# Rh⁴⁺ in Li₂RhO₃: how the $j_{\rm eff}=1/2$ doublet responds

I want the response of the two $g$ factors and of the excitation energies of one Rh⁴⁺ ion when a single parameter changes: the axial field, its sign, the spin–orbit coupling, or the orbital reduction. For each change I first argue for sign and size, then calculate.

## The model

Charge balance in Li₂RhO₃ gives Rh⁴⁺ with five $4d$ electrons. I take a single ion in an oxygen octahedron with one distortion axis $z$, assume the low-spin configuration $t_{2g}^5$, and leave out the $e_g$ orbitals. The configuration then has one hole.

**Effective orbital momentum.** With $\hbar=1$ and cubic axes,
$$L_z\,(yz)=-i\,(zx),\qquad L_z\,(zx)=+i\,(yz),$$
while $L_z(xy)$ lies in $e_g$ and drops out. For $p$ functions $l_z x=+iy$ and $l_z y=-ix$. Matching $yz,zx,xy$ with $x,y,z$ gives $L_z=-l_z$, and cyclic permutation gives $\mathbf L=-\mathbf l$ with $l=1$. This is a vector relation, so it holds along any distortion axis.

**Hole.** Removing an electron in state $\varphi$ from the closed shell leaves $-\langle\varphi|A|\varphi\rangle$ for a traceless one-electron operator $A$. I label the hole by the time-reversed state of $\varphi$. Operators odd under time reversal, such as $\mathbf L$ and $\mathbf s$, then keep their form, and even ones change sign. The electron's $\zeta\,\mathbf L\cdot\mathbf s=-\zeta\,\mathbf l\cdot\mathbf s$ becomes $+\lambda\,\mathbf l\cdot\mathbf s$ with $\lambda=\zeta>0$. So I use
$$H=\lambda\,\mathbf l\cdot\mathbf s+\Delta\, l_z^2,\qquad H_Z=\mu_B\mathbf B\cdot(2\mathbf s-k\,\mathbf l).$$
Here $\Delta>0$ favours a hole with $l_z=0$, the spin factor is set to 2, and $k$ is an isotropic orbital reduction with $0<k\le1$.

My starting point has assumed values $\lambda=$ 150 meV, $\Delta=$ 30 meV and $k=$ 0.9. All numbers below belong to this model.

## The doublet and its $g$ factors

$H$ conserves $m_j=m_l+m_s$. For $m_j=1/2$ the basis $|0,\uparrow\rangle,\ |1,\downarrow\rangle$ gives
$$H_{1/2}=\begin{pmatrix}0&\lambda/\sqrt2\\ \lambda/\sqrt2&\Delta-\lambda/2\end{pmatrix}.$$
I write the lower state as $|+\rangle=\sin\theta\,|0,\uparrow\rangle-\cos\theta\,|1,\downarrow\rangle$. Minimising its energy gives
$$\tan2\theta=\frac{2\sqrt2\,\lambda}{\lambda-2\Delta},\qquad 0<2\theta<\pi.$$
The stated range selects the lower state. Its Kramers partner is $|-\rangle=\sin\theta\,|0,\downarrow\rangle-\cos\theta\,|{-1},\uparrow\rangle$ up to a phase.

For a field along $z$, the definition $g_\parallel=2\langle+|2s_z-kl_z|+\rangle$ gives
$$g_\parallel=2\sin^2\theta-(2+2k)\cos^2\theta.$$
For a field along $x$ the diagonal elements vanish, and $|g_\perp|=2|\langle+|2s_x-kl_x|-\rangle|$ gives
$$|g_\perp|=2\sin^2\theta+\sqrt2\,k\sin2\theta.$$

To see the response I introduce
$$x=\frac{\Delta}{\lambda},\quad u=1-2x,\quad D=\sqrt{8+u^2},\quad \cos2\theta=\frac uD,\quad \sin2\theta=\frac{2\sqrt2}{D}.$$
With $G_\parallel=-g_\parallel$ and $G_\perp=|g_\perp|$,
$$G_\parallel=k+(2+k)\frac uD,\qquad G_\perp=1-\frac uD+\frac{4k}{D},$$
$$\frac{dG_\parallel}{dx}=-\frac{16(2+k)}{D^3},\qquad \frac{dG_\perp}{dx}=\frac{8(2+ku)}{D^3}.$$

Two excitation energies accompany them. One leads to the upper $m_j=\pm1/2$ doublet, the other to $|1,\uparrow\rangle$ and $|{-1},\downarrow\rangle$:
$$E_a=\frac{\lambda D}{2},\qquad E_b=\frac{\lambda}{4}(3+2x+D).$$
Since $(3+2x)^2-D^2=16x$, $E_a$ is the lower one for $\Delta>0$ and $E_b$ for $\Delta<0$.

**Cubic check.** At $\Delta=0$ I have $D=3$ and $\sin^2\theta=1/3$. Both $g$ factors have magnitude $(2+4k)/3$, and both energies equal $3\lambda/2$. The excited quartet has $j=3/2$. Its state $|1,\uparrow\rangle$ has $2s_z-kl_z=1-k$ at $m_j=3/2$, hence $g=2(1-k)/3$.

At my starting point $x=$ 0.200, $G_\parallel=$ 1.50 and $G_\perp=$ 2.04.

## Change 1: what if the axial field doubles?

I raise $\Delta$ to 60 meV and hold $\lambda$ and $k$.

**Reasoning.** A larger $\Delta$ penalises $|1,\downarrow\rangle$ and moves weight to $|0,\uparrow\rangle$. In $|1,\downarrow\rangle$ spin and orbital terms add to $2s_z-kl_z=-(1+k)$. In $|0,\uparrow\rangle$ the value is $+1$. The negative sum shrinks, so $G_\parallel$ must fall. In $G_\perp$ the term $2\sin^2\theta$ grows, and so does $\sin2\theta$ as long as $u>0$, which holds along this whole path. So $G_\perp$ must rise.

For the size I multiply the slopes at the starting point by the change in $x$. This predicts −0.384 for $G_\parallel$ and 0.168 for $G_\perp$.

**Calculation.** The full formulas give changes of −0.397 and 0.162.

The energies move in opposite directions. Differentiation gives $dE_a/d\Delta=-\cos2\theta$ and $dE_b/d\Delta=\sin^2\theta$. The initial slopes predict −6.23 meV and 11.9 meV; the full changes are −4.19 meV and 12.9 meV. The first estimate overshoots because $\cos2\theta$ drops from 0.208 to 0.0705 on the way.

## Change 2: what if the distortion reverses?

Now $\Delta\to-\Delta$ at the original magnitude.

**Reasoning.** The path crosses the cubic point, where $G_\parallel=G_\perp$. Along it $u>0$, so $G_\parallel$ grows and $G_\perp$ shrinks as $x$ decreases. The anisotropy must therefore reverse, from $G_\parallel<G_\perp$ to $G_\parallel>G_\perp$.

The cubic point also fixes the ratio of the changes. I split $l_z^2=2/3+(l_z^2-2/3)$. The constant shifts all levels, and the rest is a traceless tensor of rank 2. Because $\lambda\,\mathbf l\cdot\mathbf s$ is rotationally invariant, the first-order change of the $g$ tensor must be proportional to that traceless tensor. Hence $\delta G_\parallel=-2\,\delta G_\perp$, in agreement with the slopes at $x=0$:
$$\frac{dG_\parallel}{dx}=-\frac{16(2+k)}{27},\qquad \frac{dG_\perp}{dx}=\frac{8(2+k)}{27}.$$
Multiplied by the step $-2\Delta/\lambda$, they predict changes of 0.687 and −0.344.

**Calculation.** The full changes are 0.685 and −0.340. The new values are $G_\parallel=$ 2.19 and $G_\perp=$ 1.70. The two excited doublets exchange their order, as the sign of $16x$ requires.

## Change 3: what if the spin–orbit coupling is stronger?

I raise $\lambda$ to 200 meV, with $\Delta$ and $k$ back at their starting values.

**Reasoning.** The $g$ factors depend on $\lambda$ and $\Delta$ through $x$ alone. Raising $\lambda$ at fixed $\Delta>0$ lowers $x$ and so acts on them like a weaker distortion: $G_\parallel$ rises, $G_\perp$ falls, and both approach the cubic value 1.87. The initial slopes with $\delta x=\Delta/\lambda'-\Delta/\lambda$ predict 0.0960 and −0.0420.

The energies do not depend on $x$ alone. At fixed $\Delta$,
$$\frac{dE_a}{d\lambda}=\frac{9-2x}{2D},$$
which is positive here. The estimate for $E_a$ is 74.4 meV.

**Calculation.** The changes are 0.0949 in $G_\parallel$, −0.0423 in $G_\perp$ and 74.5 meV in $E_a$. The excitation energy thus rises while the anisotropy shrinks.

## Change 4: what if the orbital moment is reduced further?

I lower $k$ to 0.8 and keep $\lambda$ and $\Delta$ at their starting values.

**Reasoning.** In this model $k$ enters $H_Z$ and not $H$. The state, $\theta$ and both energies stay fixed. The $g$ factors are linear in $k$:
$$\frac{\partial G_\parallel}{\partial k}=\frac{D+u}{D},\qquad \frac{\partial G_\perp}{\partial k}=\frac4D.$$
Both derivatives are positive, so both $g$ factors fall. Which falls more? The sum $D+u$ increases with $u$ and equals 4 at $u=1$. For $\Delta>0$ I have $u<1$, so $G_\perp$ loses more. For $\Delta<0$ it would be $G_\parallel$.

**Calculation.** The changes are −0.121 and −0.138. Linearity makes the slope estimate identical to the full result.

This separates $k$ from $\Delta$ in the model: near the starting point a change in $k$ moves both $g$ factors the same way, while a change in $\Delta$ moves them in opposite ways.

## Change 5: how far must $\Delta$ rise before $g_\parallel$ vanishes?

I restore $k=$ 0.9 and $\lambda=$ 150 meV and increase $\Delta$ alone.

**Reasoning.** $G_\parallel$ decreases for every $x$, from positive values towards $-2$ as $x\to\infty$, so it has one zero. Extending the initial slope places it near $\Delta=$ 147 meV.

**Calculation.** The zero requires $\sin^2\theta=(1+k)\cos^2\theta$, hence $\tan\theta=\sqrt{1+k}$. Then
$$\tan2\theta=-\frac{2\sqrt{1+k}}{k}=\frac{2\sqrt2}{u}
\quad\Rightarrow\quad
\frac{\Delta_0}{\lambda}=\frac12+\frac{k}{\sqrt{2(1+k)}}.$$
This gives $\Delta_0=$ 144 meV. There a field along $z$ produces no linear splitting of the doublet, while a field in the plane acts with $G_\perp=$ 2.52. Beyond $\Delta_0$ the sign of $g_\parallel$ is positive and its magnitude grows again.

$G_\parallel$ and $G_\perp$ cross at the cubic point $\Delta=0$; from there $G_\parallel$ falls through zero at $\Delta_0$, while $G_\perp$ keeps rising over the range shown. Both are plotted against the axial field $\Delta$, with $\lambda=$ 150 meV and $k=$ 0.9 held fixed.

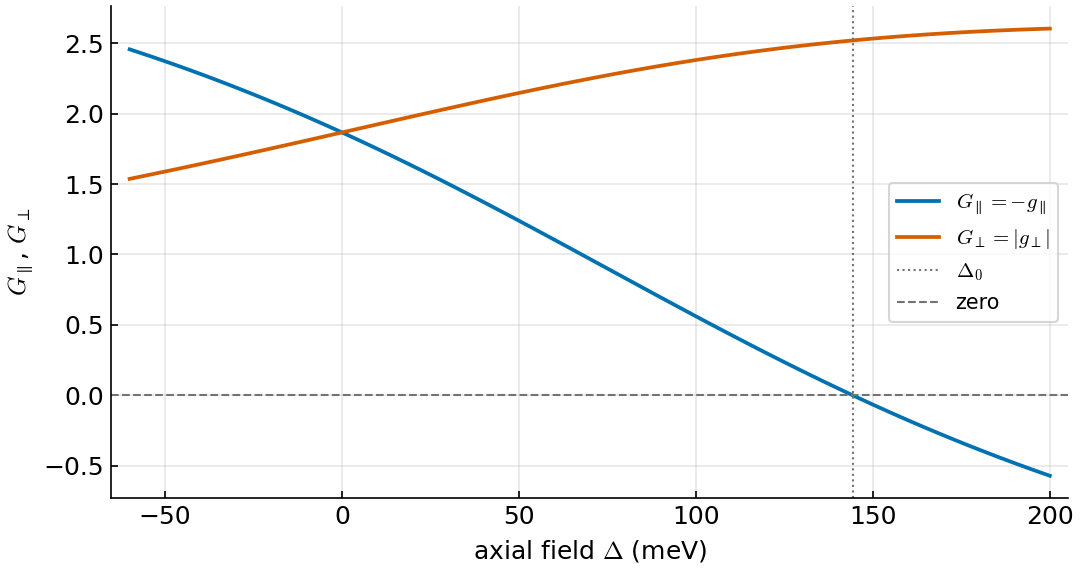

## All responses together

Each row changes one parameter from the first row. Energies are in meV.

| Case | $G_\parallel$ | $G_\perp$ | $E_a$ | $E_b$ |
|---|---|---|---|---|
| start | 1.50 | 2.04 | 217 | 236 |
| $\Delta$ doubled | 1.10 | 2.20 | 213 | 249 |
| $\Delta$ reversed | 2.19 | 1.70 | 237 | 216 |
| $\lambda$ raised | 1.60 | 2.00 | 291 | 311 |
| $k$ lowered | 1.38 | 1.90 | 217 | 236 |
| $\Delta=\Delta_0$ | 0 | 2.52 | 223 | 296 |